# The maximum semiclassical primary isotope effect

## Premises

**Student:** Replacing H by D leaves the nuclear charges and the electrons as they were. Why should the bond break at a different rate, and why should the ratio of the rates have a ceiling?

**Lecturer:** The mass enters through the motion of the nuclei. Let L stand for H or D, the atom transferred when an X–L bond breaks. The ratio of rate constants $\rho=k_\mathrm{H}/k_\mathrm{D}$ is the primary isotope effect. We count rate constants per reacting bond, so symmetry numbers are left out throughout. The ceiling follows from five premises.

1. The Born–Oppenheimer approximation holds. Both isotopic species move on one potential energy surface, with the same force constants and the same height $V^\ddagger$ of the saddle point above the reactant minimum.
2. Conventional transition-state theory holds. The reactants are in thermal equilibrium at temperature $T$, the dividing surface passes through the saddle point perpendicular to the unstable mode in mass-weighted coordinates, and each forward crossing counts as a reaction.
3. Motion across that surface is classical, with no tunnelling, while the bound vibrations are quantised. This is the meaning of "semiclassical" here.
4. The vibrations are harmonic and separate from translation and rotation. The X–L stretch of the reactant is a two-body oscillator with masses $m_\mathrm{X}$ and $m_\mathrm{L}$ and force constant $f$.
5. The isotope dependence of the translations, rotations and remaining vibrations of the reactants cancels against that of the translations, rotations and a matching set of vibrations of the transition state. Any stable transition-state vibrations left over carry an index $j$.

**Student:** The fifth premise removes most of the molecule by decree.

**Lecturer:** It defines the model: on the reactant side, the stretch is the one motion whose isotope dependence is left uncancelled. The ceiling will be a statement about reactions that satisfy all five premises. For notation, $\beta=1/k_\mathrm{B}T$, a vibration of angular frequency $\omega$ has wavenumber $\tilde\nu=\omega/2\pi c$, and its quantum in thermal units is $u=\beta hc\tilde\nu$.

## The rate constant

**Student:** Deuterium moves more slowly at a given temperature. I expect a square root of the mass in front of the rate constant.

**Lecturer:** Then calculate the flux. Let $s$ be the coordinate along the unstable mode, $p$ its momentum and $m^*$ its effective mass. Let $Q_\mathrm{R}$ be the product of the reactants' partition functions and $Q^\ddagger$ the partition function of the transition state with $s$ omitted. Each molecular partition function is taken per unit volume. Energies are measured from the potential minimum for the reactants and from the saddle point for the transition state.

A phase-space cell $ds\,dp$ holds $ds\,dp/h$ states. At equilibrium, the concentration of systems in such a cell at the dividing surface, divided by the product of the reactant concentrations, is

$$\frac{Q^\ddagger}{Q_\mathrm{R}}\,e^{-\beta V^\ddagger}\,e^{-\beta p^2/2m^*}\,\frac{ds\,dp}{h}.$$

The flux is the number per unit length of $s$ times the velocity $p/m^*$, summed over forward momenta. The integral needed is

$$\int_0^\infty \frac{p}{m^*}\,e^{-\beta p^2/2m^*}\,dp=\frac1\beta ,$$

as the substitution $\varepsilon=p^2/2m^*$ shows. Hence

$$k=\frac{k_\mathrm{B}T}{h}\,\frac{Q^\ddagger}{Q_\mathrm{R}}\,e^{-\beta V^\ddagger}.\tag{1}$$

The mass $m^*$ has dropped out. A heavier system crosses more slowly, but it has more thermally populated states per unit length, and the two effects compensate. Since $V^\ddagger$ is common to both isotopes, the whole isotope effect lies in the partition functions.

## The reactant stretch

**Student:** If the force constant is the same too, what distinguishes the two bonds?

**Lecturer:** Their frequencies. With displacements $x_\mathrm{X}$ and $x_\mathrm{L}$ along the bond and extension $r=x_\mathrm{L}-x_\mathrm{X}$, Newton's equations are $m_\mathrm{X}\ddot x_\mathrm{X}=fr$ and $m_\mathrm{L}\ddot x_\mathrm{L}=-fr$. Divide each by its mass and subtract:

$$\ddot r=-\frac{f}{\mu_\mathrm{L}}\,r,\qquad \mu_\mathrm{L}=\frac{m_\mathrm{X}m_\mathrm{L}}{m_\mathrm{X}+m_\mathrm{L}}.$$

Thus $\omega_\mathrm{L}=\sqrt{f/\mu_\mathrm{L}}$, and the common $f$ cancels in the ratio

$$\frac{\tilde\nu_\mathrm{D}}{\tilde\nu_\mathrm{H}}=\frac{u_\mathrm{D}}{u_\mathrm{H}}=\sqrt{\frac{\mu_\mathrm{H}}{\mu_\mathrm{D}}}<1.\tag{2}$$

The oscillator's levels lie at $hc\tilde\nu_\mathrm{L}(n+\tfrac12)$ above the potential minimum, with $n=0,1,2,\dots$ Its partition function is a geometric series:

$$q_\mathrm{L}=\sum_{n=0}^\infty e^{-u_\mathrm{L}(n+1/2)}=\frac{e^{-u_\mathrm{L}/2}}{1-e^{-u_\mathrm{L}}}=\frac{1}{2\sinh(u_\mathrm{L}/2)}.\tag{3}$$

**Student:** I could measure energies from the level $n=0$, and the zero-point factor would vanish. A rate cannot depend on my choice of zero.

**Lecturer:** You would then have to measure the barrier from that level too, which replaces $V^\ddagger$ by $V^\ddagger-\tfrac12hc\tilde\nu_\mathrm{L}$. The factor you removed from $q_\mathrm{L}$ reappears in the exponential of (1), and $k$ is unchanged. Your choice displays the origin of the effect: H starts from a higher level than D and has less energy to gain.

Now write $Q_\mathrm{R}=q_\mathrm{L}Q'_\mathrm{L}$ and $Q^\ddagger=Q''_\mathrm{L}\prod_j q^\ddagger_{j,\mathrm{L}}$, where $Q'$ and $Q''$ collect the factors matched in premise 5. That premise says $Q''_\mathrm{H}/Q'_\mathrm{H}=Q''_\mathrm{D}/Q'_\mathrm{D}$. Dividing (1) for H by (1) for D therefore removes these factors, together with $k_\mathrm{B}T/h$ and $e^{-\beta V^\ddagger}$. Each leftover vibration has a partition function of the form (3), so

$$\rho=\frac{q_\mathrm{D}}{q_\mathrm{H}}\prod_j\frac{q^\ddagger_{j,\mathrm{H}}}{q^\ddagger_{j,\mathrm{D}}}=\frac{\sinh(u_\mathrm{H}/2)}{\sinh(u_\mathrm{D}/2)}\prod_j\frac{\sinh(u^\ddagger_{j,\mathrm{D}}/2)}{\sinh(u^\ddagger_{j,\mathrm{H}}/2)}.\tag{4}$$

## Why there is a maximum

**Student:** The transition-state modes involve many atoms, so (2) does not apply to them. If deuteration raised one of their frequencies, the product could exceed one.

**Lecturer:** We can prove that it raises none. Let $\mathbf F$ be the symmetric matrix of Cartesian force constants at the saddle point and $\mathbf M$ the diagonal matrix of masses. A normal mode $\mathbf a$ obeys

$$\mathbf F\mathbf a=\omega^2\mathbf M\mathbf a,\qquad \mathbf a^{\mathsf T}\mathbf M\mathbf a=\sum_i m_i|\mathbf a_i|^2=1,$$

where $\mathbf a_i$ is the displacement of atom $i$. Treat the mass $m$ of atom L as a continuous variable and follow a stable mode smoothly from $m_\mathrm{H}$ to $m_\mathrm{D}$. By premise 1, $\mathbf F$ does not depend on $m$, so differentiation gives

$$(\mathbf F-\omega^2\mathbf M)\frac{d\mathbf a}{dm}=\frac{d\omega^2}{dm}\,\mathbf M\mathbf a+\omega^2\frac{d\mathbf M}{dm}\,\mathbf a .$$

Multiply from the left by $\mathbf a^{\mathsf T}$. The left side vanishes, because both matrices are symmetric and $\mathbf a$ solves the mode equation. What remains is $d\omega^2/dm=-\omega^2|\mathbf a_\mathrm{L}|^2$, or

$$\frac{d\ln\omega}{d\ln m}=-\frac w2,\qquad w=m|\mathbf a_\mathrm{L}|^2.\tag{5}$$

Here $w$ is the share of the mode's kinetic energy carried by L, and the normalisation gives $0\le w\le1$. A stable frequency therefore falls or stays constant as $m$ grows: $u^\ddagger_{j,\mathrm{D}}\le u^\ddagger_{j,\mathrm{H}}$. Since $\sinh$ is increasing, no factor of the product in (4) exceeds one, and

$$\rho\le\rho_{\max}=\frac{\sinh(u_\mathrm{H}/2)}{\sinh(u_\mathrm{D}/2)}.\tag{6}$$

Equality holds when no vibration is left over, or when L is at rest in each one that is.

**Student:** How can the atom being transferred be at rest in a vibration of the two bonds that hold it?

**Lecturer:** Take a symmetric transition state X–L–X moving along its axis, with displacements $x_1$, $x_\mathrm{L}$, $x_2$ and bond extensions $r_1=x_\mathrm{L}-x_1$ and $r_2=x_2-x_\mathrm{L}$. Give it the potential

$$V=V^\ddagger+\tfrac12f^\ddagger(r_1^2+r_2^2)+g\,r_1r_2,\qquad g>f^\ddagger>0.$$

With $A=f^\ddagger r_1+gr_2$ and $B=f^\ddagger r_2+gr_1$, Newton's equations read $m_\mathrm{X}\ddot x_1=A$, $m_\mathrm{X}\ddot x_2=-B$ and $m_\mathrm{L}\ddot x_\mathrm{L}=B-A$. The combinations $r_1+r_2=x_2-x_1$ and $r_1-r_2=2x_\mathrm{L}-x_1-x_2$ then move independently, with squared frequencies

$$\omega_+^2=\frac{f^\ddagger+g}{m_\mathrm{X}},\qquad \omega_-^2=(f^\ddagger-g)\left(\frac1{m_\mathrm{X}}+\frac2{m_\mathrm{L}}\right).$$

In the first mode $A=B$, so the forces on L balance, and the frequency does not contain $m_\mathrm{L}$. The second mode contains $m_\mathrm{L}$, but $\omega_-^2<0$: it is the reaction coordinate, which has no bound levels and is omitted from $Q^\ddagger$.

This is the sense in which the stretch "loses all its zero-point energy". The transition state may keep a stretching vibration, but that vibration's zero-point energy is the same for H and D and cancels in (4).

## The exponential form

**Student:** Equation (6) contains excited levels as well. How much of it is zero-point energy?

**Lecturer:** Use the middle form of (3) to separate the two contributions:

$$\rho_{\max}=e^{(u_\mathrm{H}-u_\mathrm{D})/2}\,C,\qquad C=\frac{1-e^{-u_\mathrm{H}}}{1-e^{-u_\mathrm{D}}}.$$

The first factor, which we call $\rho_0$, is $e^{\beta\Delta E_0}$, where $\Delta E_0$ is the difference of the reactant zero-point energies. By (2),

$$\Delta E_0=\tfrac12hc(\tilde\nu_\mathrm{H}-\tilde\nu_\mathrm{D})=\tfrac12hc\tilde\nu_\mathrm{H}\left(1-\sqrt{\frac{\mu_\mathrm{H}}{\mu_\mathrm{D}}}\right),\tag{7}$$

and therefore

$$\boxed{\;\rho_0=\exp\!\left[\frac{hc\tilde\nu_\mathrm{H}}{2k_\mathrm{B}T}\left(1-\sqrt{\frac{\mu_\mathrm{H}}{\mu_\mathrm{D}}}\right)\right]\;}\tag{8}$$

**Student:** But $u_\mathrm{H}>u_\mathrm{D}$ makes $C$ larger than one. Your exponential lies below the ceiling.

**Lecturer:** It does, by an amount we can bound. The numerator of $C$ is less than one, so $C<1/(1-e^{-u_\mathrm{D}})$, and

$$0<\frac{\rho_{\max}}{\rho_0}-1<\frac{1}{e^{u_\mathrm{D}}-1}.\tag{9}$$

Equation (8) is thus the maximum semiclassical isotope effect under the five premises and the further condition $u_\mathrm{D}\gg1$, with a relative error bounded by (9).

In the opposite limit of high temperature, $\sinh(u/2)$ approaches $u/2$, and (6) tends to $u_\mathrm{H}/u_\mathrm{D}=\sqrt{\mu_\mathrm{D}/\mu_\mathrm{H}}$. That is the square root of the mass you expected at the start. It is the classical limit of the same formula.

**Student:** Is $\Delta E_0$ also the difference of the activation energies? Those are defined by a slope, and you have not taken one.

**Lecturer:** Define the molar Arrhenius energy as $E=RT^2\,d\ln k/dT$, with $R=N_\mathrm{A}k_\mathrm{B}$. Then $E_\mathrm{D}-E_\mathrm{H}=-RT^2\,d\ln\rho/dT$. Insert $\rho_{\max}$ and use $du/dT=-u/T$ together with $\tfrac12\coth(u/2)=\tfrac12+1/(e^u-1)$:

$$E_\mathrm{D}-E_\mathrm{H}=N_\mathrm{A}\Delta E_0+RT\left[\frac{u_\mathrm{H}}{e^{u_\mathrm{H}}-1}-\frac{u_\mathrm{D}}{e^{u_\mathrm{D}}-1}\right].\tag{10}$$

The bracket tends to zero as $u_\mathrm{D}$ grows. In that limit the activation energies differ by $N_\mathrm{A}\Delta E_0$, and (8) shows that the two Arrhenius prefactors are equal.

**Student:** What could I conclude about a mechanism from a ratio that misses the ceiling?

**Lecturer:** Within the premises, a ratio below $\rho_{\max}$ means that the product in (4) is less than one. By (5), L then moves in at least one leftover vibration of the transition state. A ratio above $\rho_{\max}$ contradicts at least one of the five premises, and the inequality does not say which.

## Numerical illustration

**Student:** How high is the ceiling for a C–H bond of ethane, and is the exponential form good enough there?

**Lecturer:** Model that bond as the two-body oscillator of premise 4, with an assumed stretching wavenumber of 2900 cm⁻¹. The numbers that follow belong to this model. Take the temperature as 298 K and the masses as 12 amu for carbon, 1.007825 amu for H and 2.014102 amu for D. Equation (2) gives $\sqrt{\mu_\mathrm{H}/\mu_\mathrm{D}}$ = 0.7342, and the two oscillators have these properties:

| Quantity | C–H | C–D |
|---|---|---|
| Reduced mass (amu) | 0.9297 | 1.725 |
| Wavenumber (cm⁻¹) | 2900 | 2129 |
| Zero-point energy (kJ/mol) | 17.35 | 12.74 |
| $u=hc\tilde\nu/k_\mathrm{B}T$ | 14.00 | 10.28 |

The zero-point energies differ by $N_\mathrm{A}\Delta E_0$ = 4.61 kJ/mol. The thermal term of (10) lowers $E_\mathrm{D}-E_\mathrm{H}$ from this value by 0.84 J/mol, less than a thousandth of it. With $RT$ = 2.478 kJ/mol, the exponent in (8) is 1.861. By (9), the ceiling exceeds the exponential form by a fraction smaller than 3.4 × 10⁻⁵.

The ceiling $\rho_{\max}$ and the exponential form $\rho_0$ fall together as the temperature rises, and they separate only far above 298 K, where $u_\mathrm{D}$ is no longer large. Both are plotted against $T$ on logarithmic axes, with the masses and $\tilde\nu_\mathrm{H}$ = 2900 cm⁻¹ held fixed. At high temperature the ceiling levels off at the classical limit $\sqrt{\mu_\mathrm{D}/\mu_\mathrm{H}}$ = 1.36, while $\rho_0$, which omits the excited levels, drops below that limit towards one.

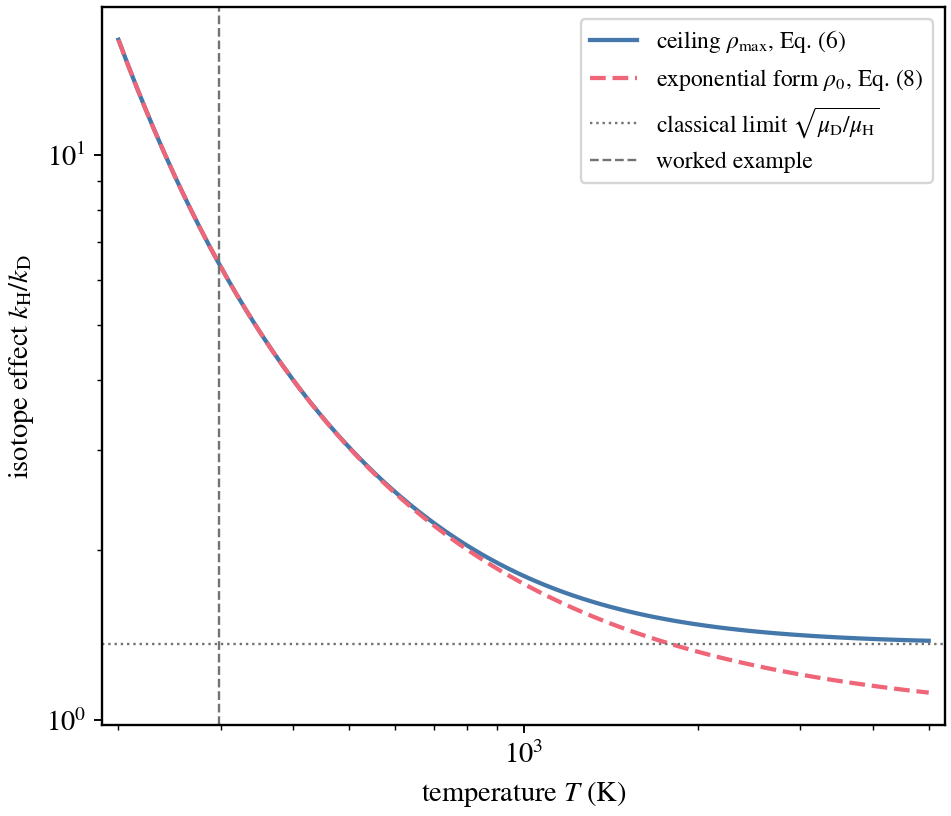

For this model C–H stretch at 298 K, the activation energies at the ceiling therefore differ by 4.61 kJ/mol, and the maximum semiclassical primary isotope effect is $k_\mathrm{H}/k_\mathrm{D}$ = **6.43**.